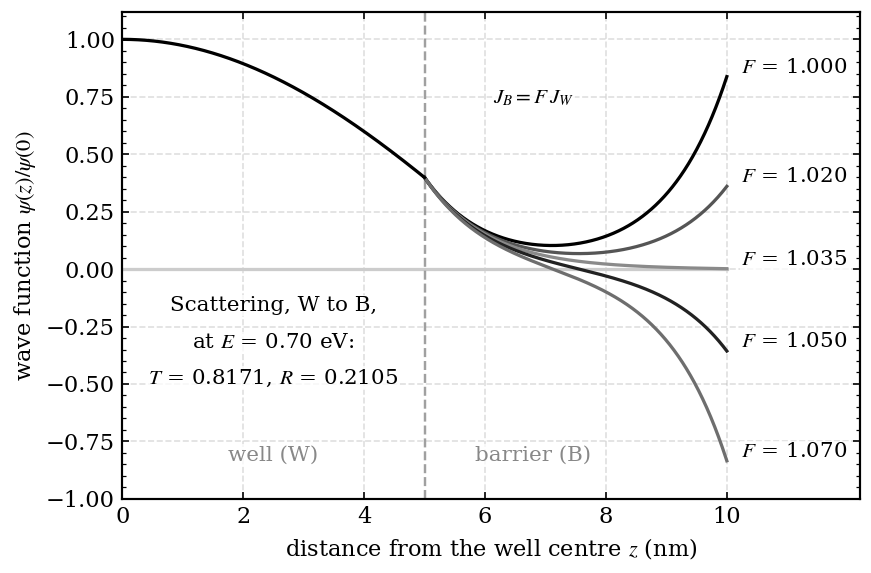

The curves show the even solution for an electron in a 10 nm semiconductor well, in an effective-mass model, at the fixed energy 47.755 meV. At the interface $\psi$ is continuous, while $J=\psi'/m$, with $m$ the effective mass, is multiplied by $F$ on passing from well to barrier. The correct operator requires $F=1$. The energy and the printed $T$ and $R$ come from a faulty grid scheme, which expands the derivative of $\psi'/m$ by the product rule even where the mass jumps. The energy is its ground level in the limit of zero grid spacing.

**1. Which $F$ does this energy need for a bound state? Find it without using the middle curve.**

A bound state must die away in the barrier. At any fixed $z$ there, $\psi$ depends linearly on $F$, because $F$ only scales the slope with which the solution enters. Now compare the right-hand ends of the highest and lowest curves. Their heights are equal and opposite, as nearly as the axis can be read, so the end value vanishes halfway between their two $F$ labels. The inner pair gives the same midpoint. The remaining curve carries that value, and it is the one that settles onto the zero line.

**2. With correct matching, does the ground level lie above or below 47.755 meV?**

Follow the curve for $F=1$. It enters the barrier falling too gently, so the growing exponential survives and turns it upward. A higher energy helps in two ways. The cosine in the well bends faster and reaches the interface lower and steeper, and the decay required in the barrier becomes slower. The correct level therefore lies above; the model gives 48.52 meV. The scheme's false flux factor supplies the missing steepness at an energy about 0.77 meV too low.

**3. The printed $T$ and $R$ belong to a travelling electron at 0.70 eV, above the 0.52 eV barrier. What have they to do with the decaying curve?**

Here $T$ and $R$ are the transmitted and reflected currents, divided by the incident one. The net current on the well side is $1-R$, and on the barrier side it is $T$. Their ratio is

$$\frac{T}{1-R}=\frac{0.8171}{1-0.2105}=1.035 .$$

Compare this with the label you found in question 1. One number comes from currents, the other from the shape of a state that carries no current at all.

They agree because probability current is proportional to $\operatorname{Im}(\psi^*J)$. With $\psi$ continuous and $J$ multiplied by a real $F$, the current is multiplied by $F$ too. That factor depends on the two masses and on how the grid meets the interface; in the limit of a fine grid, it does not depend on energy. In the bound state $\psi$ is real and the current is zero on both sides, so the same fault appears in the level instead.

**4. Send the 0.70 eV electron from barrier to well material instead. What is $T+R$? And would a complete barrier–well–barrier structure, with both interfaces placed alike on the grid, reveal the fault?**

Reversing the direction changes only the sign of the reflected amplitude, so $R$ stays the same. The current factor becomes $1/F$:

$$T=\frac{1-0.2105}{1.035}=0.763,\qquad T+R=0.973 .$$

One direction creates current and the other destroys it. An electron crossing the whole structure meets both interfaces, and the factors $1/F$ and $F$ cancel. Then $T+R=1$, although the matching is wrong at each interface.

The bound level has no such cancellation. By symmetry, the wave function leaves the well too steeply on *both* sides, and both edges push the level down. A perfect current balance can therefore coexist with a wrong energy. To expose the fault by current alone, test a single interface: the printed $T$ and $R$ add up to 1.028, not 1.